\section*{Valley Zeeman splitting of bright excitons in a MoS$_2$-type monolayer}

\subsection*{Statement}

A monolayer lies in the $xy$ plane in a field $B$ along $+z$. The electron has charge $-e$ with $e>0$, $\mu_B=e\hbar/(2m_0)$, and $p_\pm=p_x\pm ip_y$. Matrix elements are $p^\pm_{mn}=\langle m|p_\pm|n\rangle$, taken between normalised Bloch states at the valley point $K_+$. Band $n$ at $K_+$ has the orbital Zeeman energy $\mu_B B L_n$, with
\begin{equation}
L_n=\frac{1}{2m_0}\sum_{m\neq n}\frac{|p^-_{mn}|^2-|p^+_{mn}|^2}{E_n-E_m}.
\label{eq:L}
\end{equation}
Its magnetic moment along $z$ is $-\mu_B L_n$. At $K_-$ the sign of $L_n$ is reversed.

Let $E_X^{\pm}$ be the energy of the bright exciton in valley $K_\pm$, and define $g_X=(E_X^+-E_X^-)/(\mu_B B)$. Then
\begin{equation}
g_X=2(L_c-L_v).
\label{eq:g}
\end{equation}
The coupling between the conduction band $c$ and the valence band $v$ contributes equally to $L_c$ and $L_v$, and so contributes nothing to $g_X$. With $j$ the threefold rotation index defined below, what remains is a sum over remote bands $r\neq c,v$ that are even under the horizontal mirror:
\begin{equation}
\begin{aligned}
g_X=\frac{1}{m_0}\Bigg[&\sum_{j_r=-1}\frac{|p^-_{rc}|^2}{E_c-E_r}-\sum_{j_r=1}\frac{|p^+_{rc}|^2}{E_c-E_r}\\
&+\sum_{j_r=0}\frac{|p^+_{rv}|^2}{E_v-E_r}-\sum_{j_r=1}\frac{|p^-_{rv}|^2}{E_v-E_r}\Bigg].
\end{aligned}
\label{eq:final}
\end{equation}
A two-band model therefore gives $g_X=0$.

\subsection*{Premises}

\begin{enumerate}
\item The group of the wave vector at $K_\pm$ is $C_{3h}$. For each spin the bands at these points are nondegenerate.
\item Spin--orbit coupling is kept as a spin-dependent shift of the band energies. Spin along $z$ is conserved, and the momentum matrix elements do not depend on spin.
\item Envelope functions vary slowly over a unit cell. The effective Hamiltonian is kept to second order in the kinetic momentum $\boldsymbol\Pi$, with $B$ counted as second order.
\item The rotation $C_3$ by $2\pi/3$ multiplies band $n$ by $e^{-2\pi i j_n/3}$. At $K_+$ the model assigns $j_v=-1$ and $j_c=0$, and both bands are even under the mirror $\sigma_h$.
\item A bright exciton combines $c$ and $v$ states of one valley and one spin. Its valleys are uncoupled, and its electron--hole interaction depends on distance alone and is the same in both valleys.
\end{enumerate}

\subsection*{Proof}

\paragraph{Step 1: envelope equations.} Write the wave function as $\sum_n F_n\psi_n$, where $\psi_n$ are the Bloch states at $K_+$ and $F_n$ the envelopes. With $\boldsymbol\Pi=-i\hbar\nabla+e\mathbf A$ acting on the envelope, the product rule gives
\begin{equation}
(\mathbf p+e\mathbf A)^2F\psi=\psi\,\Pi^2F+2(\boldsymbol\Pi F)\cdot(\mathbf p\psi)+F\,p^2\psi .
\end{equation}
Dividing by $2m_0$, adding the crystal potential and projecting on $\psi_m$ leaves a diagonal part $E_m+\Pi^2/(2m_0)$ and the coupling
\begin{equation}
H'_{mn}=\frac{1}{m_0}\boldsymbol\Pi\cdot\mathbf p_{mn}
=\frac{1}{2m_0}\left(\Pi_+p^-_{mn}+\Pi_-p^+_{mn}\right),
\qquad \Pi_\pm=\Pi_x\pm i\Pi_y .
\label{eq:coupling}
\end{equation}

\paragraph{Step 2: selection rules.} Under the rotation, $C_3\,p_\pm C_3^{-1}=e^{\mp2\pi i/3}p_\pm$. Inserting $C_3^{-1}C_3=1$ on both sides of $p_\pm$ gives
\begin{equation}
p^\pm_{mn}=e^{2\pi i(j_m-j_n\mp1)/3}\,p^\pm_{mn}.
\end{equation}
Hence $p^\pm_{mn}$ vanishes unless $j_m=j_n\pm1$ modulo 3. Since $p_\pm$ is even under $\sigma_h$, the bands $m$ and $n$ must also have equal mirror parity. Three consequences follow: $p^\pm_{nn}=0$; for a given pair, $p^+_{mn}$ and $p^-_{mn}$ are never both nonzero; and even remote bands couple to the band edges as follows.

\begin{center}
\begin{tabular}{lll}
$j_r$ & coupling to $v$ & coupling to $c$\\
\hline
$-1$ & none & $p^-_{rc}$\\
$0$ & $p^+_{rv}$ & none\\
$1$ & $p^-_{rv}$ & $p^+_{rc}$
\end{tabular}
\end{center}

\paragraph{Step 3: elimination of the other bands.} For energies near $E_n$, the leading amplitude in another band is $F_m=H'_{mn}F_n/(E_n-E_m)$. Inserting it in the equation for $F_n$ adds $\sum_m H'_{nm}H'_{mn}/(E_n-E_m)$. Because $p^\mp_{nm}=(p^\pm_{mn})^*$, the terms with $\Pi_+^2$ and $\Pi_-^2$ contain the product of a $p^+_{mn}$ and a $p^-_{mn}$ element, one of them conjugated, and vanish by Step 2. This leaves
\begin{equation}
H_n=E_n+\frac{\Pi^2}{2m_0}+\frac{1}{4m_0^2}\sum_{m\neq n}
\frac{|p^+_{mn}|^2\,\Pi_+\Pi_-+|p^-_{mn}|^2\,\Pi_-\Pi_+}{E_n-E_m}.
\label{eq:second}
\end{equation}

\paragraph{Step 4: the field term.} From $[\Pi_x,\Pi_y]=-i\hbar eB$,
\begin{equation}
\Pi_+\Pi_-=\Pi^2-\hbar eB,\qquad \Pi_-\Pi_+=\Pi^2+\hbar eB .
\label{eq:order}
\end{equation}
Substitution in \eqref{eq:second} gives
\begin{equation}
H_n=E_n+\frac{\Pi^2}{2m_n}+\mu_BB\,L_n,\qquad
\frac{m_0}{m_n}=1+\frac{1}{2m_0}\sum_{m\neq n}\frac{|p^+_{mn}|^2+|p^-_{mn}|^2}{E_n-E_m},
\label{eq:mass}
\end{equation}
with $L_n$ as in \eqref{eq:L}, because $\hbar eB/(4m_0^2)=\mu_BB/(2m_0)$.

\paragraph{Step 5: the opposite valley.} Time reversal $\theta$ maps a state at $K_+$ to one at $K_-$ with the same zero-field energy and opposite spin. Since $\theta p_\pm\theta^{-1}=-p_\mp$ and $\theta$ is antiunitary,
\begin{equation}
|\langle\theta m|p_\pm|\theta n\rangle|=|\langle m|p_\mp|n\rangle| .
\end{equation}
The sum in $m_n$ is unchanged and the difference in $L_n$ changes sign.

\paragraph{Step 6: the exciton.} The exciton energy contains the conduction-electron energy minus the energy of the removed valence electron. Both electrons have the same spin, so their spin Zeeman energies cancel. With hole mass $m_h=-m_v>0$ and $\boldsymbol\Pi_h=-i\hbar\nabla_h-e\mathbf A(\mathbf r_h)$, the Hamiltonian in valley $K_\tau$, $\tau=\pm1$, is
\begin{equation}
H_X^\tau=E_c-E_v+\frac{\Pi_e^2}{2m_c}+\frac{\Pi_h^2}{2m_h}+U(|\mathbf r_e-\mathbf r_h|)+\tau\mu_BB(L_c-L_v).
\end{equation}
By Step 5 all terms but the last are identical in the two valleys. The last is a constant, so corresponding levels differ by $2\mu_BB(L_c-L_v)$. This proves \eqref{eq:g}.

\paragraph{Step 7: cancellation.} Let $P=p^+_{cv}$ and $E_g=E_c-E_v$. Then $p^-_{vc}=P^*$. In \eqref{eq:L} the term $m=v$ of $L_c$ and the term $m=c$ of $L_v$ are
\begin{equation}
\frac{1}{2m_0}\frac{|P|^2}{E_c-E_v}
\quad\text{and}\quad
\frac{1}{2m_0}\frac{-|P|^2}{E_v-E_c}.
\end{equation}
Both equal
\begin{equation}
L_0=\frac{|P|^2}{2m_0E_g},
\label{eq:L0}
\end{equation}
and they drop out of $L_c-L_v$. Inserting the couplings of the table in the remaining terms gives \eqref{eq:final}. $\square$

\subsection*{Consequences}

\paragraph{Two-band moment and mass.} If $c$ and $v$ are the only bands, \eqref{eq:mass} gives $L_0=m_0/m_c-1$. The Dirac Hamiltonian with off-diagonal element $at(k_x-ik_y)$, where $a$ is the lattice constant and $t$ a hopping energy, omits the free-electron term $\Pi^2/(2m_0)$. Comparison with \eqref{eq:coupling} gives $|P|=2m_0at/\hbar$. Its band-edge mass is $m_D=\hbar^2E_g/(2a^2t^2)$, so $L_0=m_0/m_D$. Both bands at $K_\tau$ then carry the moment $-\tau\mu_Bm_0/m_D$.

\paragraph{Sign of each remote contribution.} By \eqref{eq:final}, a remote band above both edges contributes negatively to $g_X$ if $j_r=0$ or $-1$ and positively if $j_r=1$, provided its coupling is nonzero. For a band below both edges the signs are reversed.

\subsection*{Numerical illustration: A and B excitons}

The model layer takes the in-plane lattice constant compiled for bulk 2H-MoS$_2$, $a=$ 3.16 \AA\ (300 K; listed by arXiv:1605.07067). All other parameters of the layer are assumed. The hopping energy is $t=$ 1.4 eV. The A exciton uses the upper, spin-up valence edge at $K_+$, with gap $E_g=$ 1.9 eV. The B exciton uses the spin-down valence edge, lower by $\Delta=$ 0.15 eV. The conduction edge and the remote bands have no spin splitting.

Two even remote bands are kept. Band $\alpha$ has $j_\alpha=1$ and lies $D_\alpha=$ 3.0 eV below the upper valence edge. Band $\beta$ has $j_\beta=0$ and lies $D_\beta=$ 5.0 eV above that edge. With $W_{rn}=|p^\pm_{rn}|^2/m_0$ for the allowed element, the assumed strengths are $W_{\alpha c}=$ 8.0 eV, $W_{\alpha v}=$ 3.0 eV and $W_{\beta v}=$ 6.0 eV. The band-edge coupling follows from $a$ and $t$:
\begin{equation}
W_{cv}=\frac{|P|^2}{m_0}=\frac{4m_0a^2t^2}{\hbar^2},
\end{equation}
which is 10.3 eV.

Equation \eqref{eq:final} becomes
\begin{equation}
g_A=-\frac{W_{\alpha c}}{E_g+D_\alpha}-\frac{W_{\alpha v}}{D_\alpha}-\frac{W_{\beta v}}{D_\beta},
\end{equation}
\begin{equation}
g_B=-\frac{W_{\alpha c}}{E_g+D_\alpha}-\frac{W_{\alpha v}}{D_\alpha-\Delta}-\frac{W_{\beta v}}{D_\beta+\Delta}.
\end{equation}

\begin{center}
\begin{tabular}{lll}
quantity & A & B\\
\hline
two-band part $L_0$ & 2.70 & 2.51\\
$L_c$ at $K_+$ & 1.89 & 1.69\\
$L_v$ at $K_+$ & 3.80 & 3.61\\
hole mass $m_h/m_0$ & 0.554 & 0.640\\
$g_X$ & −3.83 & −3.85
\end{tabular}
\end{center}

The hole masses are positive, as Step 6 requires. From A to B the two-band part $L_0$ changes by −0.198, while $g_X$ changes by −0.0177: the larger change is common to both bands and cancels.

Whereas $L_c$ and $L_v$ of the A exciton both rise with the hopping energy $t$, its $g_X$ stays at −3.83. The three quantities are plotted against $t$ at fixed $a=$ 3.16 \AA\ and $E_g=$ 1.9 eV, with the energies and coupling strengths of bands $\alpha$ and $\beta$ also kept at the values above. The curves of $L_c$ and $L_v$ keep a constant separation, because $t$ enters both only through the common part $L_0$.

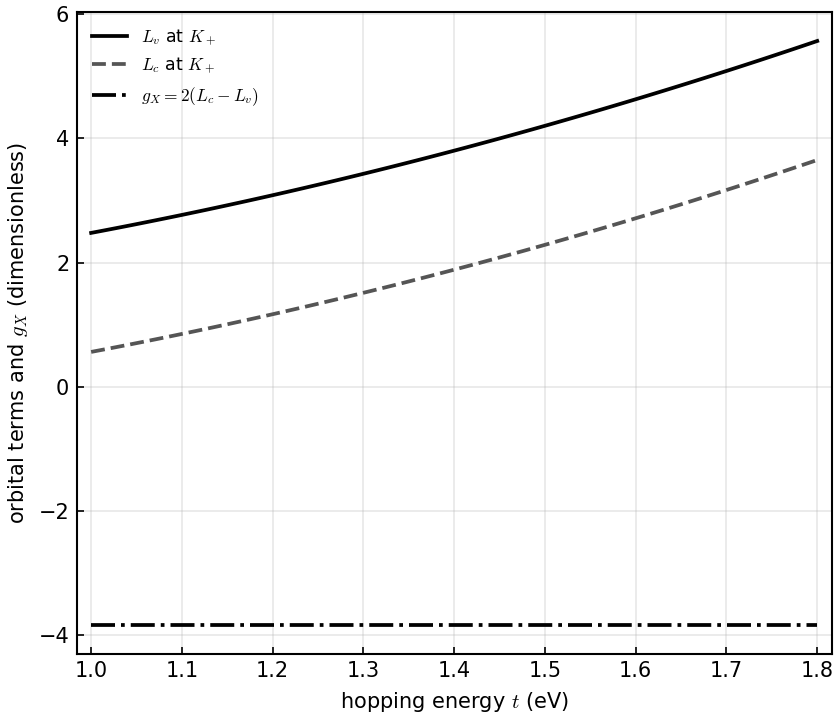

At $B=$ 10 T the splitting $E_X^+-E_X^-=g_X\mu_BB$ is −2.22 meV for A and −2.23 meV for B. In this model the $K_+$ exciton is the lower one in both cases, and the whole splitting comes from bands $\alpha$ and $\beta$.